# False temperature oscillation during growth of a transparent film

**Question.** A transparent film of refractive index $n$ grows on an opaque substrate of real index $n_s$. The true temperature $T$ stays fixed. A pyrometer with a fixed emissivity setting views the surface at the vacuum wavelength $\lambda$. Find the peak-to-peak oscillation of the reciprocal reading $1/T_{\rm rad}$, and evaluate it for a model of GaN growth on silicon.

**Answer to be derived.** With $c_2=hc/k_B$,

$$\Delta\!\left(\frac1{T_{\rm rad}}\right)=\frac{\lambda}{c_2}\left|\ln\frac{1-R_h}{1-R_q}\right|,\qquad R_h=\left(\frac{1-n_s}{1+n_s}\right)^2,\qquad R_q=\left(\frac{n_s-n^2}{n_s+n^2}\right)^2 .$$

## Premises and conventions

1. The gas above the film has index 1 and neither absorbs nor emits at $\lambda$. The film has a real index $n>1$ for fields in its plane, the same for both polarisations. All media are nonmagnetic and reciprocal.
2. The interfaces are flat and parallel, and the pyrometer looks along the surface normal. Its band is narrow enough to be treated as a single wavelength.
3. The substrate has index $n_s>1$ and a weak extinction coefficient $\kappa$. The limit taken is $\kappa\to0$ with the wafer thickness $D$ growing so that $\kappa D/\lambda\to\infty$. The interface conditions then contain the real index $n_s$, while all light that enters the substrate is absorbed before it reaches the back face.
4. Film and substrate share the uniform temperature $T$. Growth is slow enough for the optical field to be that of a film of constant thickness $d$ at each moment.
5. No radiation from heaters or walls reaches the detector by reflection, and the throughput of the optics is constant.
6. The thermal radiation follows Wien's law, the form of Planck's law for $e^{c_2/(\lambda T)}\gg1$. Part 5 replaces it by Planck's law.
7. The thickness starts at zero and grows to at least $\lambda/(4n)$. "Oscillation" means the largest minus the smallest value of $1/T_{\rm rad}$.

Fields vary in time as $e^{-i\omega t}$. The normal coordinate $z$ points into the substrate, the film fills $0<z<d$, and $k=2\pi/\lambda$.

## Part 1. Emissivity of the coated substrate (8 marks)

**From emission to absorption.** Kirchhoff's law for reciprocal bodies in local thermal equilibrium equates the emissivity along the normal to the absorptance for light arriving along the normal. The film absorbs nothing, and the substrate absorbs all light that enters it. Hence

$$\varepsilon=1-|r|^2, \tag{1}$$

where $r$ is the amplitude reflection coefficient of the film-covered surface.

**Fields.** For an incident wave of unit amplitude, the tangential electric field in the gas is

$$E=e^{ikz}+r\,e^{-ikz},$$

and in the substrate, close to its surface, it is

$$E=t\,e^{ikn_s(z-d)} .$$

In the film it obeys $E''=-n^2k^2E$. Continuity of the tangential electric and magnetic fields in nonmagnetic media makes $E$ and $E'$ continuous at both interfaces. At $z=d$ this requires $E=t$ and $E'=ikn_st$. The film solution with these values is

$$E(z)=t\left[\cos nk(z-d)+i\frac{n_s}{n}\sin nk(z-d)\right].$$

Define the one-way phase

$$\varphi=nkd=\frac{2\pi nd}{\lambda}.$$

At the upper interface the film solution and its derivative are

$$E(0)=t\left[\cos\varphi-i\frac{n_s}{n}\sin\varphi\right],\qquad
\frac{E'(0)}{ik}=t\left[n_s\cos\varphi-in\sin\varphi\right].$$

The gas field gives $E(0)=1+r$ and $E'(0)/(ik)=1-r$. Their sum eliminates $r$:

$$2=t\left[(1+n_s)\cos\varphi-i\left(n+\frac{n_s}{n}\right)\sin\varphi\right]. \tag{2}$$

**Energy flux.** In units of the incident flux, the flux along $z$ is

$$J=\frac1k\,{\rm Im}(E^*E').$$

For real $n$ the film equation gives

$$\frac{dJ}{dz}=\frac1k\,{\rm Im}\left(|E'|^2-n^2k^2|E|^2\right)=0,$$

so $J$ is constant across the film. The continuity of $E$ and $E'$ carries it unchanged through both interfaces. In the gas $J=1-|r|^2$, because the cross terms of the incident and reflected waves contribute no imaginary part to $E^*E'$. At the substrate surface $J=n_s|t|^2$. Therefore

$$1-|r|^2=n_s|t|^2 .$$

Inserting $|t|^2$ from (2) into (1) gives

$$\varepsilon(\varphi)=\frac{4n_s}{(1+n_s)^2\cos^2\varphi+\left(n+n_s/n\right)^2\sin^2\varphi}. \tag{3}$$

## Part 2. Extreme emissivities (5 marks)

With $\cos^2\varphi=1-\sin^2\varphi$, the denominator of (3) is linear in $\sin^2\varphi$. It is positive throughout, so the extremes of $\varepsilon$ lie at the ends of the interval $0\le\sin^2\varphi\le1$.

**Half-wave condition.** For $\sin\varphi=0$ the thickness is $d=m\lambda/(2n)$, with $m=0,1,2,\dots$, and

$$\varepsilon_h=\frac{4n_s}{(1+n_s)^2}=1-\left(\frac{1-n_s}{1+n_s}\right)^2=1-R_h. \tag{4}$$

The second equality uses $(1+n_s)^2-(1-n_s)^2=4n_s$. The case $m=0$ is the bare substrate.

**Quarter-wave condition.** For $\cos\varphi=0$ the thickness is $d=(2m+1)\lambda/(4n)$, and

$$\varepsilon_q=\frac{4n_s}{(n+n_s/n)^2}=\frac{4n_sn^2}{(n_s+n^2)^2}
=1-\left(\frac{n_s-n^2}{n_s+n^2}\right)^2=1-R_q. \tag{5}$$

The last step uses $(n_s+n^2)^2-(n_s-n^2)^2=4n_sn^2$.

**Ratio and order.** Dividing (5) by (4) gives

$$\rho\equiv\frac{\varepsilon_q}{\varepsilon_h}=\left[\frac{n(1+n_s)}{n^2+n_s}\right]^2. \tag{6}$$

The difference between the numerator and denominator inside the bracket factorises:

$$n(1+n_s)-(n^2+n_s)=(n-1)(n_s-n). \tag{7}$$

For $1<n<n_s$ this is positive, so $\rho>1$ and the quarter-wave film has the larger emissivity. For $n>n_s$ the order is reversed.

## Part 3. What the pyrometer reads (5 marks)

At fixed $\lambda$, Wien's law gives the detector signal

$$S=K\varepsilon\,e^{-c_2/(\lambda T)},$$

where $K$ contains the wavelength factor and the constant throughput of the optics. The instrument converts this signal into a temperature with a fixed emissivity setting $\varepsilon_0$:

$$S=K\varepsilon_0\,e^{-c_2/(\lambda T_{\rm rad})}.$$

Equating the two expressions and taking logarithms gives

$$\frac1{T_{\rm rad}}=\frac1T-\frac{\lambda}{c_2}\ln\frac{\varepsilon}{\varepsilon_0}. \tag{8}$$

A larger emissivity lowers $1/T_{\rm rad}$ and raises the reading, although $T$ has not changed.

Let $\varepsilon$ run between its two extremes. In the difference of the corresponding values of (8), both $1/T$ and $\varepsilon_0$ cancel:

$$\boxed{\;\Delta\!\left(\frac1{T_{\rm rad}}\right)=\frac{\lambda}{c_2}\left|\ln\frac{1-R_h}{1-R_q}\right|
=\frac{2\lambda}{c_2}\left|\ln\frac{n(1+n_s)}{n^2+n_s}\right|\;} \tag{9}$$

The modulus covers both orders of the indices. For $1<n<n_s$ the logarithm of $(1-R_h)/(1-R_q)$ is negative, and the positive peak-to-peak value is $(\lambda/c_2)\ln[(1-R_q)/(1-R_h)]$.

**Period.** Equation (3) depends on $\varphi$ through $\sin^2\varphi$ and $\cos^2\varphi$, which repeat when $\varphi$ grows by $\pi$. One oscillation therefore corresponds to the added thickness $\lambda/(2n)$. At a constant growth rate $G$ it lasts

$$\tau=\frac{\lambda}{2nG}. \tag{10}$$

**Limiting cases.** By (7), the oscillation vanishes for $n\to1$, where the film is optically identical to the gas, and for $n\to n_s$, where it is optically identical to the substrate. Between these limits the bracket in (6) has the derivative

$$\frac{d}{dn}\,\frac{n(1+n_s)}{n^2+n_s}=\frac{(1+n_s)(n_s-n^2)}{(n^2+n_s)^2}.$$

It changes from positive to negative at $n=\sqrt{n_s}$. At this index $R_q=0$, and the oscillation reaches its largest value for $1<n<n_s$, namely $-(\lambda/c_2)\ln(1-R_h)$.

## Part 4. Consequence for readings and for control (4 marks)

Take $1<n<n_s$ and write $\Delta$ for the value (9). Let the pyrometer be set on the bare substrate, so that $\varepsilon_0=\varepsilon_h$. Equation (8) then gives the true temperature at each half-wave thickness. At each quarter-wave thickness it gives

$$T_{{\rm rad},q}=\frac{T}{1-T\Delta},\qquad
T_{{\rm rad},q}-T=\frac{T^2\Delta}{1-T\Delta}, \tag{11}$$

provided that $T\Delta<1$. The oscillation in kelvin thus depends on the true temperature, whereas the oscillation in $1/T_{\rm rad}$ does not if the indices are held fixed.

Now suppose instead that an ideal controller holds the reading at $T_{\rm set}$, and that the indices do not change over the resulting range of true temperature. Solving (8) for the true temperature gives

$$\frac1{T_{\rm true}}=\frac1{T_{\rm set}}+\frac{\lambda}{c_2}\ln\frac{\varepsilon}{\varepsilon_h}.$$

At a quarter-wave thickness the controller has therefore cooled the wafer to

$$T_{{\rm true},q}=\frac{T_{\rm set}}{1+T_{\rm set}\Delta}. \tag{12}$$

The false oscillation of the reading has become a real oscillation of the wafer temperature, with the same peak-to-peak value in $1/T$.

## Part 5. Planck's law in place of Wien's law (3 marks)

Let $x=c_2/(\lambda T)$ and $x_q=c_2/(\lambda T_{{\rm rad},q})$, again with $\varepsilon_0=\varepsilon_h$. Planck's law equates the signals as

$$\frac{\varepsilon_h}{e^{x_q}-1}=\frac{\varepsilon_q}{e^x-1}.$$

Solving for $x_q$ and extracting the factor $e^x/\rho$ from the logarithm gives

$$x_q=\ln\left[1+\frac{e^x-1}{\rho}\right]=x-\ln\rho+\ln\left[1+(\rho-1)e^{-x}\right].$$

The reading at half-wave thickness is still $T$, so the peak-to-peak value becomes

$$\Delta_{\rm P}=\frac{\lambda}{c_2}\left\{\ln\rho-\ln\left[1+(\rho-1)e^{-x}\right]\right\}. \tag{13}$$

For $\rho>1$, Planck's law lowers the Wien value by the fraction

$$f=\frac{\ln[1+(\rho-1)e^{-x}]}{\ln\rho}.$$

## Part 6. Numerical illustration (5 marks)

Consider a model of a GaN film on silicon at 1300 K, viewed at 950 nm. The assumed real indices at this temperature and wavelength are $n=$ 2.4 for the film and $n_s=$ 3.8 for the substrate. The growth rate is 0.5 nm/s. The results belong to this model.

**Reflectances.** The definitions give $R_h=$ 0.340 and $R_q=$ 0.0420. The emissivity ratio is $\rho=$ 1.45, so the reading is highest at quarter-wave thickness.

**Reciprocal temperature.** With $c_2=$ 14.388 mm K, equation (9) gives

$\Delta(1/T_{\rm rad})=$ 2.46 × 10⁻⁵ $\mathrm{K^{-1}}$.

**Readings.** Equation (8) yields the following values at the true temperature of 1300 K:

| Film thickness | Thickness (nm) | Emissivity | Reading with $\varepsilon_0=\varepsilon_h$ (K) | Reading with $\varepsilon_0=1$ (K) |
|---|---:|---:|---:|---:|
| $0$ | 0 | 0.660 | 1300 | 1255.2 |
| $\lambda/(4n)$ | 99.0 | 0.958 | 1343.0 | 1295.2 |
| $\lambda/(2n)$ | 198 | 0.660 | 1300 | 1255.2 |

The false peak-to-peak oscillation is 43.0 K for the setting $\varepsilon_0=\varepsilon_h$ and 40.0 K for $\varepsilon_0=1$. Both settings give the same oscillation in $1/T_{\rm rad}$. By (10), one period lasts 396 s.

How does the reading change as the film grows while the true temperature stays fixed? The plot shows $T_{\rm rad}$ from (3) and (8) against the film thickness for both emissivity settings, with $T=$ 1300 K, $\lambda=$ 950 nm, $n=$ 2.4 and $n_s=$ 3.8 held fixed. With $\varepsilon_0=\varepsilon_h$ the reading returns to the true temperature at each half-wave thickness and lies above it in between, whereas with $\varepsilon_0=1$ it oscillates entirely below the true temperature.

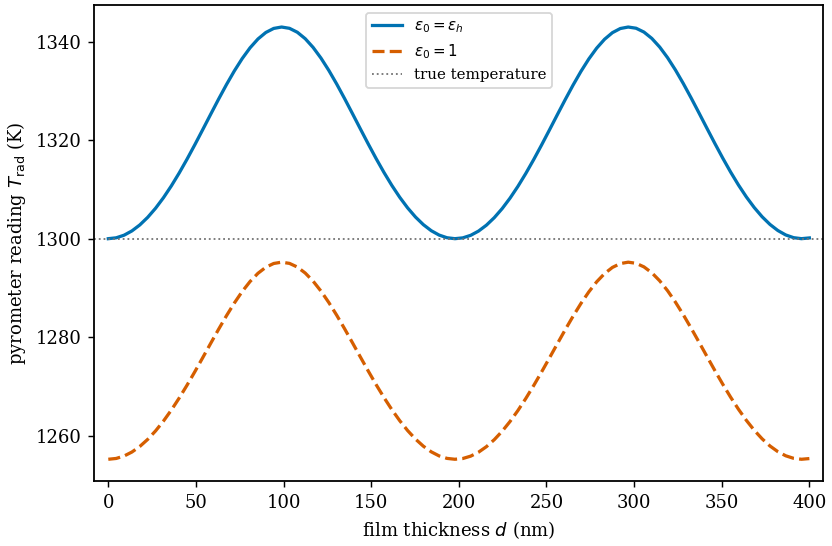

**Control.** If an ideal controller held the reading at 1300 K with $\varepsilon_0=\varepsilon_h$, equation (12) would put the true temperature at quarter-wave thickness at 1259.7 K, which is 40.3 K below the set point.

**Planck's law.** Here $x=$ 11.7, and Planck's law lowers the peak-to-peak value in $1/T_{\rm rad}$ by the fraction $f=$ 1.1 × 10⁻⁵. For this model, the false oscillation at constant true temperature is therefore 43.0 K when the pyrometer is set on the bare substrate.